# Spin ensemble in a resonator: collective coupling, Purcell rate and maser threshold

## Model and conventions

A resonator mode with angular frequency $\omega_c$ and annihilation operator $a$ couples with equal strength $g>0$ to $N$ two-level spins of frequency $\omega_c+\delta$. The labels $\uparrow$ and $\downarrow$ denote the upper and lower level. With $J_\pm=\sum_j\sigma_j^\pm$, the model is defined by the rotating-wave Hamiltonian in the frame rotating at $\omega_c$,

$$H/\hbar=\delta\sum_j\sigma_j^+\sigma_j^-+g\,(a^\dagger J_-+aJ_+).\tag{1}$$

The population difference is the operator $\hat D=-\sum_j\sigma_j^z=[J_-,J_+]$. Its value in the state being probed is $N_{\rm eff}=N_\downarrow-N_\uparrow$.

Each loss channel $L$ adds $L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}$ to the rate of change of the density matrix $\rho$. The mode leaks into an empty bath, $L=\sqrt\kappa\,a$. Each spin has relaxation $\sqrt{w_\downarrow}\,\sigma^-$, pumping $\sqrt{w_\uparrow}\,\sigma^+$ and pure dephasing $\tfrac12\sqrt{\gamma_\phi}\,\sigma^z$. At $g=0$ the amplitudes $\langle a\rangle$ and $\langle\sigma^-\rangle$ then decay at $\kappa/2$ and $\gamma/2$, where $\gamma=w_\downarrow+w_\uparrow+\gamma_\phi$. Thus $\kappa$ and $\gamma$ are full widths at half maximum, in angular frequency.

## One spin: the Purcell rate

Take $N=1$ and $\gamma=0$, and start in $|{\uparrow},0\rangle$, where the second label counts photons. Loss of the photon leads to $|{\downarrow},0\rangle$, which is stationary. The amplitudes $u$ of $|{\downarrow},1\rangle$ and $v$ of $|{\uparrow},0\rangle$ therefore obey

$$\dot u=-\tfrac{\kappa}{2}u-igv,\qquad \dot v=-i\delta v-igu.$$

Solutions proportional to $e^{\lambda t}$ require

$$(\lambda+\kappa/2)(\lambda+i\delta)+g^2=0.\tag{2}$$

With $z=\kappa/2-i\delta$, the roots and the solution for distinct roots are

$$\lambda_\pm=-i\delta-\frac z2\pm\frac z2\sqrt{1-\frac{4g^2}{z^2}},\qquad
v(t)=\frac{(\lambda_++\kappa/2)e^{\lambda_+t}-(\lambda_-+\kappa/2)e^{\lambda_-t}}{\lambda_+-\lambda_-}.$$

For $g\ll|z|$ the second term has a weight of order $g^2/|z|^2$, and $\lambda_+\simeq-i\delta-g^2/z$. The population $|v|^2$ then decays at $-2\,\mathrm{Re}\,\lambda_+$, which to order $g^2$ is the Purcell rate

$$\Gamma_P=\frac{\kappa g^2}{\kappa^2/4+\delta^2}.\tag{3}$$

On resonance and for $g<\kappa/4$, the unexpanded rate is

$$-2\lambda_+=\frac\kappa2\left(1-\sqrt{1-\frac{16g^2}{\kappa^2}}\right)=\frac{4g^2}{\kappa}\left(1+\frac{4g^2}{\kappa^2}+\dots\right).$$

Now add pure dephasing, $\gamma=\gamma_\phi$. There is still at most one excitation, so the equations for $P=\langle\sigma^+\sigma^-\rangle$, $n=\langle a^\dagger a\rangle$ and $X=\langle a^\dagger\sigma^-\rangle$ close:

$$\dot P=-2g\,\mathrm{Im}X,\qquad \dot n=-\kappa n+2g\,\mathrm{Im}X,\qquad \dot X=-\left(\frac{\kappa+\gamma}{2}+i\delta\right)X+ig(P-n).$$

Integrate from $t=0$ to $\infty$, with $P(0)=1$ and $n(0)=X(0)=0$. The first two equations give $2g\,\mathrm{Im}\int X\,dt=1$ and $\int n\,dt=1/\kappa$. The third then gives the mean time spent in the upper level, for any $g>0$:

$$\tau=\int_0^\infty P\,dt=\frac1\Gamma+\frac1\kappa,\qquad \Gamma=\frac{(\kappa+\gamma)\,g^2}{(\kappa+\gamma)^2/4+\delta^2}.\tag{4}$$

The rate $\Gamma$ reduces to (3) for $\gamma\ll\kappa$.

## Three spins: why the difference of populations enters

Set $\kappa=\gamma=\delta=0$. Let $\psi$ be a normalised spin state with $J_-\psi=0$ and $\hat D\psi=N_{\rm eff}\psi$, where $N_{\rm eff}>0$. Then

$$J_-J_+\psi=[J_-,J_+]\psi=N_{\rm eff}\,\psi,$$

so $\chi=J_+\psi/\sqrt{N_{\rm eff}}$ is normalised and $J_-\chi=\sqrt{N_{\rm eff}}\,\psi$. The states $|\psi,1\rangle$ and $|\chi,0\rangle$ span an invariant subspace of (1), in which

$$H=\hbar g\sqrt{N_{\rm eff}}\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

Since $H|\psi,0\rangle=0$, the resonator line becomes a doublet at $\omega_c\pm g\sqrt{N_{\rm eff}}$, with splitting

$$\Omega_0=2g\sqrt{N_{\rm eff}}.\tag{5}$$

Three spins are the fewest that allow $N_\downarrow>N_\uparrow>0$. The fully polarised state $|{\downarrow\downarrow\downarrow}\rangle$ has the splitting $2\sqrt3\,g$. The state $(|{\uparrow\downarrow\downarrow}\rangle-|{\downarrow\uparrow\downarrow}\rangle)/\sqrt2$ has $N_\downarrow=2$ and $N_\uparrow=1$, and its splitting is $2g$. Its first two spins form a singlet, which their summed raising and lowering operators annihilate. One up spin has thus cancelled the coupling of one down spin.

## Any number of spins: cooperativity and threshold

Restore damping and pumping, and write $\alpha=\langle a\rangle$, $s=\langle J_-\rangle$ and $D=\langle\hat D\rangle$. We adopt the mean-field premise that averages of field–spin products factorise. The equations of motion become

$$\dot\alpha=-\tfrac\kappa2\alpha-igs,\qquad \dot s=-\left(\tfrac\gamma2+i\delta\right)s-igD\alpha,\qquad \dot D=-\Gamma_1(D-N_{\rm eff})+4g\,\mathrm{Im}(\alpha^*s).\tag{6}$$

Here $\Gamma_1=w_\downarrow+w_\uparrow>0$, and $N_{\rm eff}=N(w_\downarrow-w_\uparrow)/\Gamma_1$ is the stationary population difference without a field. It is negative for an inverted ensemble.

The last term in (6) is quadratic in the amplitudes. Linearising about $\alpha=s=0$, $D=N_{\rm eff}$ therefore leaves a problem of two amplitudes, with

$$(\lambda+\kappa/2)(\lambda+\gamma/2+i\delta)+g^2N_{\rm eff}=0.\tag{7}$$

For $N_{\rm eff}=1$ and $\gamma\to0$ this is (2). For $\kappa,\gamma,\delta\to0$ it gives (5). The mean-field equation thus reproduces both results that were obtained without factorisation.

On resonance the roots are

$$\lambda_\pm=-\frac{\kappa+\gamma}{4}\pm\sqrt{\frac{(\kappa-\gamma)^2}{16}-g^2N_{\rm eff}}.\tag{8}$$

When $g^2N_{\rm eff}>(\kappa-\gamma)^2/16$, the two eigenfrequencies differ by

$$\Omega=2\sqrt{g^2N_{\rm eff}-(\kappa-\gamma)^2/16};$$

otherwise they coincide. The splitting equals $\Omega_0$ for $\kappa=\gamma$ and approaches it for $\Omega_0\gg|\kappa-\gamma|/2$.

The product of the roots (8) defines the cooperativity $C$:

$$\lambda_+\lambda_-=\frac{\kappa\gamma}{4}(1+C),\qquad C=\frac{4g^2N_{\rm eff}}{\kappa\gamma}.\tag{9}$$

By (3), $C=N_{\rm eff}\Gamma_P/\gamma$, with $\Gamma_P$ taken at $\delta=0$. The sum of the roots is negative, so a growing solution exists if and only if their product is negative, that is, $C<-1$. **On resonance an inverted ensemble starts to oscillate when $|C|>1$**, or

$$N_\uparrow-N_\downarrow>N_{\rm th}=\frac{\kappa\gamma}{4g^2}.\tag{10}$$

Above this threshold, (6) has a stationary solution with $s=i\kappa\alpha/2g$, $D=-N_{\rm th}$ and $|\alpha|^2=\Gamma_1(|N_{\rm eff}|-N_{\rm th})/2\kappa$.

For nonzero detuning, put $\lambda=-i\nu$ with real $\nu$ in (7). The imaginary and real parts give the frequency offset from $\omega_c$ and the cooperativity at threshold:

$$\nu=\frac{\kappa\delta}{\kappa+\gamma},\qquad -C=1+\frac{4\delta^2}{(\kappa+\gamma)^2}.$$

## Numbers for a model ruby ring

We idealise a sapphire whispering-gallery mode as one plane wave running round a ring of radius $R$ and cross-section $A$. Its electric field lies along the crystal's $c$ axis, and its magnetic field has uniform amplitude perpendicular to that axis. With $m$ wavelengths on the circumference,

$$R=\frac{mc}{\omega_c\sqrt{\varepsilon_\parallel}},\qquad V=2\pi RA,$$

where $c$ is the speed of light. For $\varepsilon_\parallel$ we use the compiled static value 11.614 (Stokey 2021). Assume $\omega_c/2\pi$ = 10 GHz, $m$ = 15 and $A$ = 0.5 cm². Then $R$ = 2.10 cm and $V$ = 6.60 cm³.

At azimuth $\varphi$ the field operator is $B_0(ae^{im\varphi}+a^\dagger e^{-im\varphi})$. Half the zero-point energy is magnetic, so $B_0^2V/2\mu_0=\hbar\omega_c/4$, and $B_0$ = 7.94 × 10⁻¹³ T.

Each Cr³⁺ ion is modelled as an assumed spin $3/2$ with an assumed isotropic g-factor $g_s$ = 2. Its levels with projections $3/2$ and $1/2$ along the $c$ axis form the two-level system, tuned to $\delta=0$. Their matrix element of $S_x$ is $\sqrt3/2$. Absorbing the phases $e^{\pm im\varphi}$ into $\sigma_j^\pm$ gives the coupling in (1):

$$\hbar g=\frac{\sqrt3}{2}\,g_s\mu_BB_0,$$

so that $g/2\pi$ = 0.0193 Hz.

The compiled lattice constants are $a_L$ = 4.7589 Å and $c_L$ = 12.991 Å (Lallet 2009). We count 12 cation sites in the hexagonal corundum cell of volume $\sqrt3\,a_L^2c_L/2$. Assume that a fraction 10⁻⁵ of these sites holds an ion in one of the two levels; then $N$ = 3.11 × 10¹⁸. Assume also homogeneous widths $\kappa/2\pi$ = 1 kHz and $\gamma/2\pi$ = 10 MHz. The following results belong to this model.

A single spin with $w_\downarrow=w_\uparrow=\gamma_\phi=0$, which decays only through the resonator, has the lifetime $1/\Gamma_P$ = 1.07 × 10⁵ s. If it has the assumed width as pure dephasing, $\gamma_\phi=\gamma$ with $w_\downarrow=w_\uparrow=0$, (4) gives $\tau$ = 1.07 × 10⁹ s. For the ensemble, (5), (8) and (9) give:

| $N_{\rm eff}/N$ | $C$ | $\Omega_0/2\pi$ (MHz) | $\Omega/2\pi$ (MHz) | $\mathrm{Re}\,\lambda_+$ (s⁻¹) |
|---|---|---|---|---|
| 1 | 4.61 × 10⁵ | 67.9 | 67.7 | −1.57 × 10⁷ |
| 0.01 | 4610 | 6.79 | 4.59 | −1.57 × 10⁷ |
| -1 × 10⁻⁶ | −0.461 | – | 0 | −1690 |
| -1 × 10⁻⁵ | −4.61 | – | 0 | 1.13 × 10⁴ |

At full polarisation the splitting is within one percent of $2g\sqrt{N_{\rm eff}}$. In the second row the unequal widths reduce it to 0.68 of that value. The threshold (10) is $N_{\rm th}$ = 6.74 × 10¹², a fraction 2.17 × 10⁻⁶ of the spins. The third row is inverted but lies below threshold, and its field decays. The fourth lies above threshold, and its field amplitude grows with the time constant $1/\lambda_+$ = 8.82 × 10⁻⁵ s.

The splitting $\Omega$ of the resonant eigenfrequencies is plotted with its undamped value $\Omega_0$ against the polarisation $N_{\rm eff}/N$ of the non-inverted ensemble, for $\kappa/2\pi$ = 1 kHz, $\gamma/2\pi$ = 10 MHz and the same $g$ and $N$. While $\Omega_0$ rises as a square root from the origin, $\Omega$ stays zero up to $N_{\rm eff}/N$ = 0.00542, where $\Omega_0=|\kappa-\gamma|/2$. Beyond this point it opens steeply and approaches $\Omega_0$ from below.

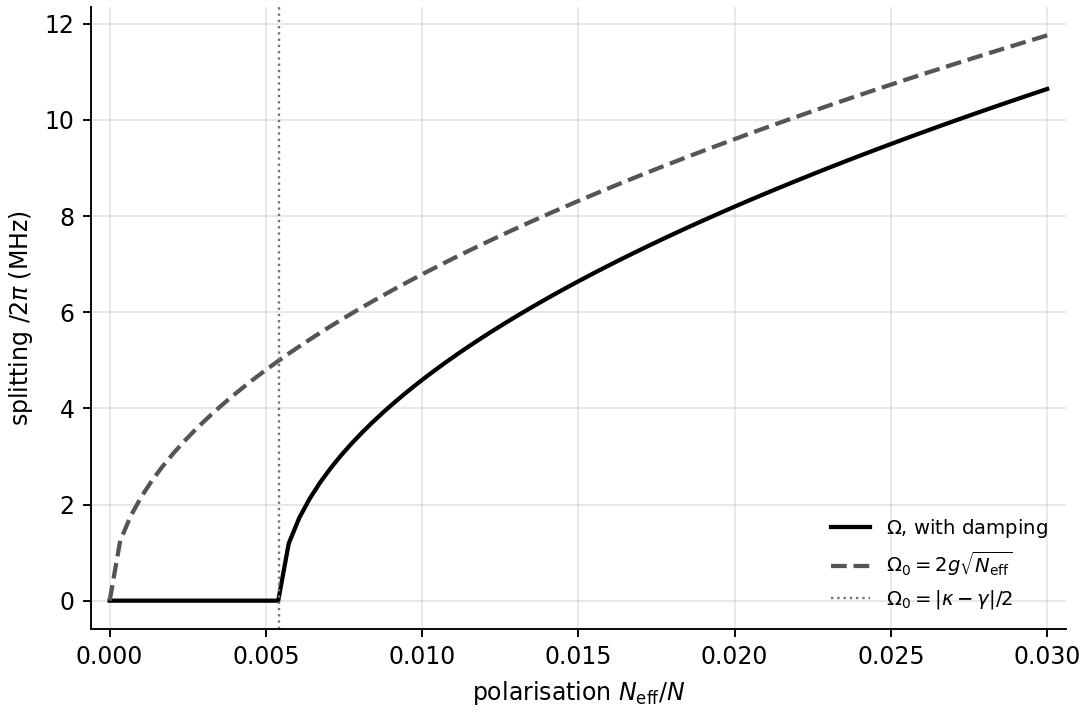

